# Frequency doubling of a three-beam grating image by defocus

**Result.** A grating of pitch $p$ with a real, even amplitude transmission is lit coherently along the optical axis at the vacuum wavelength $\lambda$. Its orders $0$ and $\pm1$ form an image in a medium of refractive index $n$. At a distance $z$ from best focus the intensity is

$$I(x,z)=A_0+A_1\cos\varphi\,\cos\frac{2\pi x}{p}+A_2\cos\frac{4\pi x}{p}, \tag{1}$$

where $A_0$, $A_1$ and $A_2$ do not depend on $z$, and

$$\varphi=\frac{2\pi z}{\lambda}\left[n-\sqrt{n^2-\lambda^2/p^2}\right]. \tag{2}$$

Defocus thus multiplies the fundamental harmonic by $\cos\varphi$. The fundamental first vanishes at $|z|=z_1$, with

$$z_1=\frac{\lambda}{4\left[n-\sqrt{n^2-\lambda^2/p^2}\right]}, \tag{3}$$

and the image there has the period $p/2$.

**Premises and conventions.**

- The illumination is one monochromatic plane wave along the axis $z$. The time factor is $e^{-i\omega t}$.
- The mask is thin and infinitely periodic, with lines along $y$. The coordinate $x$ and the pitch $p$ are referred to the image side, and $K=2\pi/p$.
- The amplitude transmission $t(x)=\sum_m c_m e^{imKx}$ is real and even, with $c_0\ne0$ and $c_1\ne0$.
- The lens is free of aberrations. It passes an order with unit weight if $|m|\lambda/p<\mathrm{NA}$ and blocks it otherwise, NA being the numerical aperture. In the plane of best focus, $z=0$, the field is the sum of the passed terms of $t(x)$.
- The image space is homogeneous and lossless, with $n>\mathrm{NA}$, and $z$ increases in the direction of propagation.
- The field $E$ is a scalar, except where polarisation is treated. The intensity is $I=|E|^2$, so that a clear mask gives $I=1$.

Problems 1 to 4 prove the result, Problem 5 extends it to polarised light, and Problem 6 applies it to a KrF projection system.

## Problem 1. The three beams

Show that the lens passes the orders $0$ and $\pm1$ and no others if

$$\frac{\lambda}{\mathrm{NA}}<p<\frac{2\lambda}{\mathrm{NA}}, \tag{4}$$

and that their amplitudes are real, with $c_{-1}=c_1$. Find these amplitudes for a binary mask whose clear openings have the width $wp$, where $0<w<1$.

**Solution.** The first orders pass if $\lambda/p<\mathrm{NA}$, which is the left inequality. The second orders, and with them all higher ones, are blocked if $2\lambda/p>\mathrm{NA}$, which is the right inequality.

The Fourier coefficients of the mask are

$$c_m=\frac1p\int_{-p/2}^{p/2}t(x)\,e^{-imKx}\,dx=\frac1p\int_{-p/2}^{p/2}t(x)\cos(mKx)\,dx,$$

because the sine part integrates to zero for even $t$. The last integral is real and does not change when $m$ changes sign.

For the binary mask, $t=1$ for $|x|<wp/2$ and $t=0$ in the rest of the period. Integration gives $c_m=\sin(\pi mw)/(\pi m)$ for $m\neq0$, and the amplitudes needed are

$$c_0=w,\qquad c_1=\frac{\sin\pi w}{\pi}. \tag{5}$$

## Problem 2. The phase produced by defocus

Show that the three-beam field at any $z$ is

$$E(x,z)=e^{ikz}\left[c_0+2c_1e^{-i\varphi}\cos Kx\right],\qquad k=\frac{2\pi n}{\lambda}, \tag{6}$$

with $\varphi$ given by (2).

**Solution.** In the image space the field obeys the Helmholtz equation $\nabla^2E+k^2E=0$. The term $c_me^{imKx}$ of the plane $z=0$ therefore continues as the forward wave $c_me^{i(mKx+k_mz)}$, with

$$k_m=\sqrt{k^2-m^2K^2}.$$

The zero order travels along the axis with $k_0=k$. The first orders travel at the angles $\pm\theta$ to the axis, where

$$\sin\theta=\frac{K}{k}=\frac{\lambda}{np}. \tag{7}$$

This angle is real, since $\lambda/p<\mathrm{NA}<n$. Both first orders have the same axial wavenumber,

$$k_1=k\cos\theta=\frac{2\pi}{\lambda}\sqrt{n^2-\lambda^2/p^2}.$$

The sum of the three waves is

$$E=c_0e^{ikz}+c_1e^{ik_1z}\left(e^{iKx}+e^{-iKx}\right).$$

Taking out the factor $e^{ikz}$ gives (6) with

$$\varphi=(k-k_1)z=kz\,(1-\cos\theta),$$

which is (2). For $z>0$ the phase of each first order falls behind that of the zero order by $\varphi$, while the phase difference between the two first orders does not depend on $z$.

## Problem 3. The harmonics of the intensity

Show that the intensity has the form (1), with

$$A_0=c_0^2+2c_1^2,\qquad A_1=4c_0c_1,\qquad A_2=2c_1^2. \tag{8}$$

Determine also what changes if the first orders carry an additional common phase $\delta$ relative to the zero order.

**Solution.** The factor $e^{ikz}$ in (6) has unit modulus. With $c_0$ and $c_1$ real,

$$I=c_0^2+2c_0c_1\left(e^{i\varphi}+e^{-i\varphi}\right)\cos Kx+4c_1^2\cos^2Kx.$$

The identity $2\cos^2Kx=1+\cos2Kx$ turns this into

$$I=c_0^2+2c_1^2+4c_0c_1\cos\varphi\,\cos Kx+2c_1^2\cos2Kx,$$

which is (1) with the coefficients (8).

The constant $A_0$ is the sum of the intensities of the three beams. The second harmonic is the interference of order $+1$ with order $-1$, and it is independent of focus because these orders share one axial wavenumber. The fundamental is the sum of the two fringe patterns that the zero order forms with the first orders:

$$2c_0c_1\left[\cos(Kx-\varphi)+\cos(Kx+\varphi)\right]=4c_0c_1\cos\varphi\,\cos Kx.$$

Defocus slides these two patterns in opposite directions. Their sum keeps its nodes and changes its amplitude.

An additional phase replaces $c_1$ by $c_1e^{i\delta}$ in (6), and hence $\varphi$ by $\varphi-\delta$. The focus factor then becomes $\cos(\varphi-\delta)$. The premise of a real, even mask is what centres the factor on $z=0$.

## Problem 4. The planes of doubled frequency

(a) Show that the image has the period $p/2$ if and only if $z$ is an odd multiple of $z_1$.

(b) Find the image and its contrast in these planes.

(c) Show that a further defocus of $2z_1$ shifts any image by half a pitch.

(d) Compare $z_1$ with its paraxial limit.

**Solution.** (a) A shift of $x$ by $p/2$ reverses the sign of $\cos Kx$ and leaves $\cos2Kx$ unchanged, so that

$$I(x,z)-I(x+p/2,z)=2A_1\cos\varphi\,\cos Kx.$$

Since $A_1\neq0$, this difference vanishes for all $x$ if and only if $\cos\varphi=0$, that is, if $\varphi$ is an odd multiple of $\pi/2$. Setting $\varphi=\pi/2$ in (2) gives (3), and the phase can be written

$$\varphi=\frac{\pi z}{2z_1}. \tag{9}$$

The zeros lie at $z=\pm z_1,\pm3z_1,\dots$ In the first pair of planes the optical paths of the zero order and the first orders differ by $nz_1(1-\cos\theta)=\lambda/4$. Neither $c_0$ and $c_1$ nor NA appears in (3): the aperture enters through the selection of orders in (4).

(b) With $\cos\varphi=0$,

$$I=A_0+A_2\cos2Kx=c_0^2+4c_1^2\cos^2Kx. \tag{10}$$

Because $A_2>0$, the smallest period is $p/2$. Equal maxima $c_0^2+4c_1^2$ lie at $x=0$ and $x=p/2$, and minima $c_0^2$ lie at $x=\pm p/4$. The contrast is

$$V=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=\frac{2c_1^2}{c_0^2+2c_1^2}. \tag{11}$$

(c) By (9), adding $2z_1$ to $z$ adds $\pi$ to $\varphi$ and reverses the sign of the fundamental. A lateral shift by $p/2$ has the same effect, so

$$I(x,z+2z_1)=I(x+p/2,z).$$

Applying this twice shows that the intensity repeats along the axis with the period $4z_1$.

(d) Multiply the numerator and denominator of (3) by $n+\sqrt{n^2-\lambda^2/p^2}$. The denominator becomes $4\lambda^2/p^2$, and

$$z_1=\frac{p^2}{4\lambda}\left[n+\sqrt{n^2-\lambda^2/p^2}\right]=z_{\mathrm{par}}\,\frac{1+\cos\theta}{2},\qquad z_{\mathrm{par}}=\frac{np^2}{2\lambda}. \tag{12}$$

The ratio $z_1/z_{\mathrm{par}}$ tends to 1 as $\theta\to0$, so $z_{\mathrm{par}}$ is the paraxial limit. At any nonzero angle it exceeds $z_1$. The first form in (12) also shows that at fixed pitch and wavelength a higher index moves the doubling planes away from best focus.

## Problem 5. Polarised light

Let the three waves have the electric field amplitudes $c_0$, $c_1$, $c_1$, and let $I=|\mathbf E|^2$. Show that the fundamental vanishes at the same $z_1$ whether the field is parallel to the lines (TE) or lies in the $xz$ plane (TM). Find the contrast of the doubled image in each case.

**Solution.** For TE light all three fields point along $y$. They add as scalars, and (1) to (12) hold unchanged.

For TM light each field is perpendicular to its own wave vector. The unit vectors, written as $(x,z)$ components, are $(1,0)$ for the zero order and $(\cos\theta,\mp\sin\theta)$ for the orders $\pm1$. Without the common factor $e^{ikz}$, the sums are

$$E_x=c_0+2c_1\cos\theta\,e^{-i\varphi}\cos Kx,\qquad E_z=-2ic_1\sin\theta\,e^{-i\varphi}\sin Kx.$$

Add the squared moduli and use

$$2\left(\cos^2\theta\cos^2Kx+\sin^2\theta\sin^2Kx\right)=1+\cos2\theta\cos2Kx.$$

The result is

$$I_{\mathrm{TM}}=A_0+A_1\cos\theta\cos\varphi\,\cos Kx+A_2\cos2\theta\,\cos2Kx. \tag{13}$$

The focus factor is again $\cos\varphi$, so the fundamental first vanishes at $|z|=z_1$. The contrast in that plane is

$$V_{\mathrm{TE}}=V,\qquad V_{\mathrm{TM}}=V\,|\cos2\theta|. \tag{14}$$

The TM image there has the period $p/2$ unless $\theta=\pi/4$, in which case it is uniform.

## Problem 6. A grating imaged with KrF light in air

A KrF system with $\lambda$ = 248 nm and NA = 0.80 images a grating of pitch $p$ = 400 nm in air under axial illumination. Air is modelled with an assumed index $n$ = 1, and the mask as a thin binary grating with an assumed open fraction $w$ = 0.5.

(a) Verify that three beams form the image, and find the doubling distance.

(b) Follow the image of the model mask through focus.

(c) Describe the doubled image.

**Solution.** (a) The limits in (4) are 310 nm and 620 nm, and the pitch lies between them. The first orders have $\lambda/p$ = 0.620, inside the aperture, whereas the second orders would need an aperture above 1.24.

From (7), $\theta$ = 38.3° and $\cos\theta$ = 0.7846. The bracket in (2) is

$n-\sqrt{n^2-\lambda^2/p^2}$ = 0.2154,

and (3) gives $z_1$ = 288 nm. The paraxial value from (12) is 323 nm, which is too large by 12 %.

(b) Equation (5) gives $c_0$ = 0.500 and $c_1$ = 0.318. By (8), the coefficients are $A_0$ = 0.453, $A_1$ = 0.637 and $A_2$ = 0.203. For scalar or TE light, (1) gives the intensities $A_0+A_2\pm A_1\cos\varphi$ at the centre of an opening ($x=0$, upper sign) and at the centre of an opaque line ($x=p/2$, lower sign).

| $\varphi$ | $z$ (nm) | $A_1\cos\varphi$ | $I(0,z)$ | $I(p/2,z)$ |
|---|---|---|---|---|
| $0$ | 0 | 0.637 | 1.292 | 0.019 |
| $\pi/4$ | 144 | 0.450 | 1.105 | 0.205 |
| $\pi/2$ | 288 | 0 | 0.655 | 0.655 |
| $3\pi/4$ | 432 | -0.450 | 0.205 | 1.105 |
| $\pi$ | 576 | -0.637 | 0.019 | 1.292 |

The two intensities become equal at $z_1$ and have exchanged their values at $2z_1$. The image of best focus returns at $4z_1$ = 1151 nm.

Compared with the image at best focus, the image at $z_1$ = 288 nm has half the period and a lower contrast. The figure shows the scalar or TE intensity (1) over one pitch at $z=0$, $z_1/2$ and $z_1$, for $\lambda$ = 248 nm, $p$ = 400 nm, $n$ = 1 and $w$ = 0.5. With increasing defocus the maxima at the openings ($x=0$ and $x=p$) fall and the weak maximum at the centre of the opaque line ($x=p/2$) grows, until all reach the same height, 0.655.

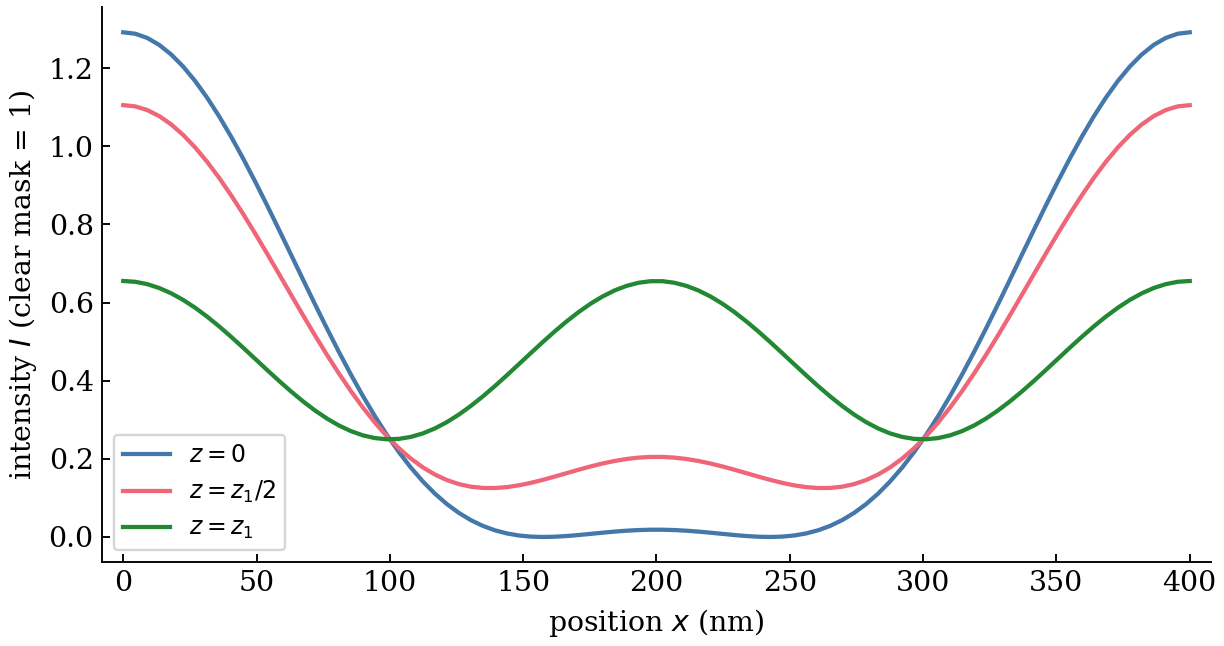

(c) By (10), the doubled TE image of the model mask oscillates between 0.250 and 0.655. Equations (11) and (14) give its contrast as 0.448, against 0.104 for TM light. For both polarisations the fundamental of the 400 nm grating first vanishes at a defocus of **±288 nm**, leaving fringes of period **200 nm**.